\section*{Question: output of a two-phase Dickson wordline pump}

A model DRAM wordline supply is a Dickson pump in active mode. Its data are as follows.

\begin{center}
\begin{tabular}{ll}
number of stages & $N=2$\\
supply, input and clock amplitude & $V_{DD}=1.1$ V\\
capacitor of each stage & $C=100$ pF\\
clock frequency & $f=50$ MHz\\
direct load current & $I=1$ mA\\
required wordline level & $V_{WL}=2.8$ V
\end{tabular}
\end{center}

\textbf{Circuit and conventions.} Voltages are measured from ground, and $I>0$ flows from the pump into the load. Node 0 is the input, held at $V_{DD}$. Node $k$, with $k=1,\dots,N$, is the top plate of capacitor $k$. The bottom plate of each capacitor alternates between 0 and $V_{DD}$ once per period $1/f$, and neighbouring bottom plates are in antiphase. Switch $S_k$ joins node $k$ to node $k+1$ for $k<N$, and $S_N$ joins node $N$ to the output. A switch closes while the bottom plate on its input side is high and the one on its output side is low; for $S_0$ and $S_N$ the one bottom plate present decides. All switches are open at the clock edges.

\textbf{Premises.} The switches have no threshold drop and no leakage, and the plates have no stray capacitance. In the slow-switching limit each charge transfer is complete before its switch opens, so the two joined nodes end at equal voltage. The output reservoir is so large that $V_{\mathrm{out}}$ is constant over a period. The pump is in its periodic steady state.

\begin{enumerate}
\item[(a)] Derive $V_{\mathrm{out}}(I)$ and the output resistance $R_{\mathrm{out}}=-dV_{\mathrm{out}}/dI$ at fixed $V_{DD}$, $f$ and $C$. \hfill [8 marks]
\item[(b)] Evaluate both for the data, and find the largest load current at which the output still reaches $V_{WL}$. \hfill [4 marks]
\item[(c)] Confirm the result of (a) by an energy balance, and give the efficiency. \hfill [4 marks]
\item[(d)] Find the smallest number of stages that reaches $V_{WL}$ at the given load, with $C$ and $f$ unchanged. \hfill [4 marks]
\end{enumerate}

\section*{Attempt A: WRONG}

\emph{This attempt contains an error, and its output voltage is wrong.}

In the steady state each capacitor gives away in a period the charge it has received. The same charge therefore passes every switch, and the load fixes it as $q=I/f$. Let $P_k$ be the voltage of node $k$ when it has finished delivering charge. Node $k$ is first charged to $P_{k-1}$ with its bottom plate at 0. The clock then lifts it by $V_{DD}$, and the delivery of $q$ lowers it by $q/C$:
\begin{equation}
P_k=P_{k-1}+V_{DD}-\frac{q}{C}.
\label{eq:wrongstep}
\end{equation}
The chain is counted from zero,
\begin{equation}
P_0=0 ,
\label{eq:wrongstart}
\end{equation}
and $N$ equal steps lead to
\begin{equation}
V_{\mathrm{out}}=P_N=N V_{DD}-\frac{N I}{fC}
\qquad\mbox{(wrong)}.
\label{eq:wrongresult}
\end{equation}
For the data this gives $V_{\mathrm{out}}=1.80$ V (wrong) and $R_{\mathrm{out}}=400$ $\Omega$.

\section*{The symptom}

Set $N=1$ and $I=0$ in equation (\ref{eq:wrongresult}). It returns $V_{\mathrm{out}}=V_{DD}$, so a pump with one stage would not raise its input at all.

The circuit contradicts this. With the bottom plate at 0, switch $S_0$ charges the capacitor to $V_{DD}$. The clock then lifts the bottom plate to $V_{DD}$ while the top plate is isolated. The capacitor keeps its voltage, so the top plate rises to $2V_{DD}$. Without load no charge leaves it, and the output settles at $2V_{DD}$. Equation (\ref{eq:wrongresult}) is too low by $V_{DD}$.

\section*{The faulty line}

The fault is equation (\ref{eq:wrongstart}). Node 0 is the input, and the input is held at $V_{DD}$, not at ground. The step (\ref{eq:wrongstep}) is sound. The attempt counts the $N$ lifts by the clock and forgets the level from which the first lift starts.

The missing term does not depend on $I$. It drops out of $dV_{\mathrm{out}}/dI$, so the attempt obtains the right output resistance, and a check of the resistance alone does not expose the slip.

\section*{Mended derivation}

\subsection*{Part (a)}

Let $u_k$ be the voltage across capacitor $k$, top plate minus bottom plate, at the end of its charging phase. The bottom plate is then at 0, and node $k$ has reached the final voltage of the node that feeds it:
\begin{equation}
u_k=P_{k-1},\qquad P_0=V_{DD}.
\label{eq:charge}
\end{equation}
In the delivering phase the bottom plate is at $V_{DD}$ and the capacitor loses the charge $q=I/f$. At the end of that phase
\begin{equation}
P_k=V_{DD}+u_k-\frac{q}{C}=P_{k-1}+V_{DD}-\frac{q}{C}.
\label{eq:step}
\end{equation}
Summing equation (\ref{eq:step}) from $k=1$ to $N$ and using $P_0=V_{DD}$ gives
\begin{equation}
P_N=V_{DD}+N\left(V_{DD}-\frac{q}{C}\right).
\label{eq:sum}
\end{equation}
Switch $S_N$ makes $P_N$ equal to $V_{\mathrm{out}}$. With $q=I/f$,
\begin{equation}
V_{\mathrm{out}}=(N+1)V_{DD}-\frac{N I}{fC},
\qquad
R_{\mathrm{out}}=\frac{N}{fC}.
\label{eq:result}
\end{equation}

\textbf{Check for two stages by charge sharing.} This check does not use equation (\ref{eq:step}). Hold the output at $V_{\mathrm{out}}$ and follow the capacitor voltages. When bottom plate 1 is low and bottom plate 2 is high, the capacitors end at
\begin{equation}
a_1=V_{DD},\qquad a_2=V_{\mathrm{out}}-V_{DD}.
\label{eq:phaseA}
\end{equation}
In the other phase $S_1$ joins the two top plates. Their voltages become equal and their total charge is conserved:
\begin{equation}
b_1+V_{DD}=b_2,\qquad b_1+b_2=a_1+a_2=V_{\mathrm{out}}.
\label{eq:phaseB}
\end{equation}
Hence $b_2=(V_{\mathrm{out}}+V_{DD})/2$. The charge delivered to the output in the next phase is
\begin{equation}
q=C(b_2-a_2)=\frac{C}{2}\left(3V_{DD}-V_{\mathrm{out}}\right).
\label{eq:share}
\end{equation}
With $I=fq$ this becomes $V_{\mathrm{out}}=3V_{DD}-2I/(fC)$, which is equation (\ref{eq:result}) for $N=2$.

\subsection*{Part (b)}

The charge per period is $q=20$ pC, and each capacitor loses $q/C=0.200$ V in delivering it. Equation (\ref{eq:result}) gives
\begin{equation}
R_{\mathrm{out}}=400\ \Omega,\qquad
V_{\mathrm{out}}=2.90\ \mathrm{V}.
\label{eq:numbers}
\end{equation}
The no-load output is $3.30$ V. Setting $V_{\mathrm{out}}=V_{WL}$ yields the largest permitted load current,
\begin{equation}
I_{\max}=\frac{(N+1)V_{DD}-V_{WL}}{R_{\mathrm{out}}}
=1.25\ \mathrm{mA}.
\label{eq:imax}
\end{equation}
The given load lies below this limit.

\subsection*{Part (c)}

In each period the input source supplies $q$ at the voltage $V_{DD}$. Each of the $N$ clock drivers also supplies $q$ at $V_{DD}$ while its capacitor delivers. While the capacitor charges, its driver takes $q$ back at zero voltage, which costs no energy. At the clock edges the top plates are isolated and no charge moves. The energy supplied is therefore
\begin{equation}
E_{\mathrm{in}}=(N+1)\,qV_{DD}.
\label{eq:ein}
\end{equation}

Let $x$ be the charge that has already passed a closed switch. Between two stage capacitors, one node falls and the other rises by $1/C$ per unit charge, and their difference ends at zero when $x=q$. The difference is thus $2(q-x)/C$, and the switch dissipates
\begin{equation}
\int_0^q\frac{2(q-x)}{C}\,dx=\frac{q^2}{C}.
\label{eq:loss}
\end{equation}
At $S_0$ and at $S_N$ one side has a fixed voltage, the difference is $(q-x)/C$, and the loss is $q^2/(2C)$ each. The $N-1$ inner switches and the two end switches together dissipate $Nq^2/C$. The capacitors return to their initial state after a period, so
\begin{equation}
qV_{\mathrm{out}}=(N+1)\,qV_{DD}-\frac{Nq^2}{C}.
\label{eq:balance}
\end{equation}
Division by $q$ reproduces equation (\ref{eq:result}). The efficiency is
\begin{equation}
\eta=\frac{V_{\mathrm{out}}}{(N+1)V_{DD}}=87.9\,\%.
\label{eq:eta}
\end{equation}

For the data the supply delivers $3.30$ mW, the load receives $2.90$ mW and the switches dissipate $0.400$ mW. With the voltage of Attempt A the load would receive $1.80$ mW. The balance would then lack $1.10$ mW, which is the power $V_{DD}I$ supplied by the forgotten input.

\subsection*{Part (d)}

Each added stage raises the loaded output by $V_{DD}-I/(fC)=0.900$ V. This is positive, so the output grows with the number of stages. The table compares the two formulas at the given load.

\begin{center}
\begin{tabular}{ccc}
stages & Attempt A (wrong), V & equation (\ref{eq:result}), V\\
\hline
1 & 0.900 & 2\\
2 & 1.80 & 2.90\\
3 & 2.70 & 3.80\\
4 & 3.60 & 4.70
\end{tabular}
\end{center}

The required level is $2.8$ V. The smallest sufficient number of stages is 2.

\section*{Size of the error}

Subtracting equation (\ref{eq:wrongresult}) from equation (\ref{eq:result}) gives
\begin{equation}
\Delta V=V_{DD}=1.10\ \mathrm{V}
\label{eq:error}
\end{equation}
for every load, frequency and capacitance within the premises. Relative to the correct output the error is
\begin{equation}
\frac{\Delta V}{V_{\mathrm{out}}}
=\frac{V_{DD}}{(N+1)V_{DD}-NI/(fC)} .
\label{eq:relative}
\end{equation}
Without load this is $1/(N+1)$, or $33.3\,\%$. As long as $V_{\mathrm{out}}$ is positive, the fraction grows with $I$. At $50$ MHz and $1$ mA it is $37.9\,\%$.

The slip also reverses the verdict on the design. Equation (\ref{eq:wrongresult}) puts the no-load output of the two-stage pump at $2.20$ V, below the required level, and would reject a pump that meets the requirement. In part (d) it calls for 4 stages instead of 2. Such a pump would deliver $4.70$ V at the given load, which is $1.90$ V above the required wordline level.

The plot below shows both formulas for the output voltage of the two-stage pump against the load current, with $V_{DD}=1.1$ V, $C=100$ pF and $f=50$ MHz held fixed. The two lines are parallel, since both have the same output resistance, and lie $V_{DD}$ apart. The correct line meets the required level at $I_{\max}=1.25$ mA, while the wrong one stays below that level at every load.

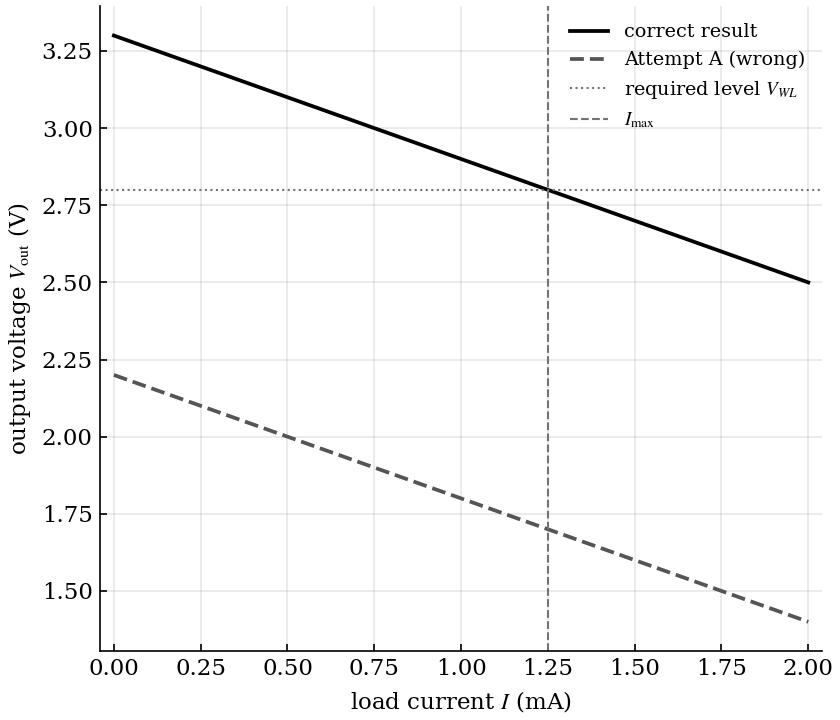

\textbf{Final answer:} $V_{\mathrm{out}}=(N+1)V_{DD}-NI/(fC)=2.90$ V and $R_{\mathrm{out}}=N/(fC)=400$ $\Omega$.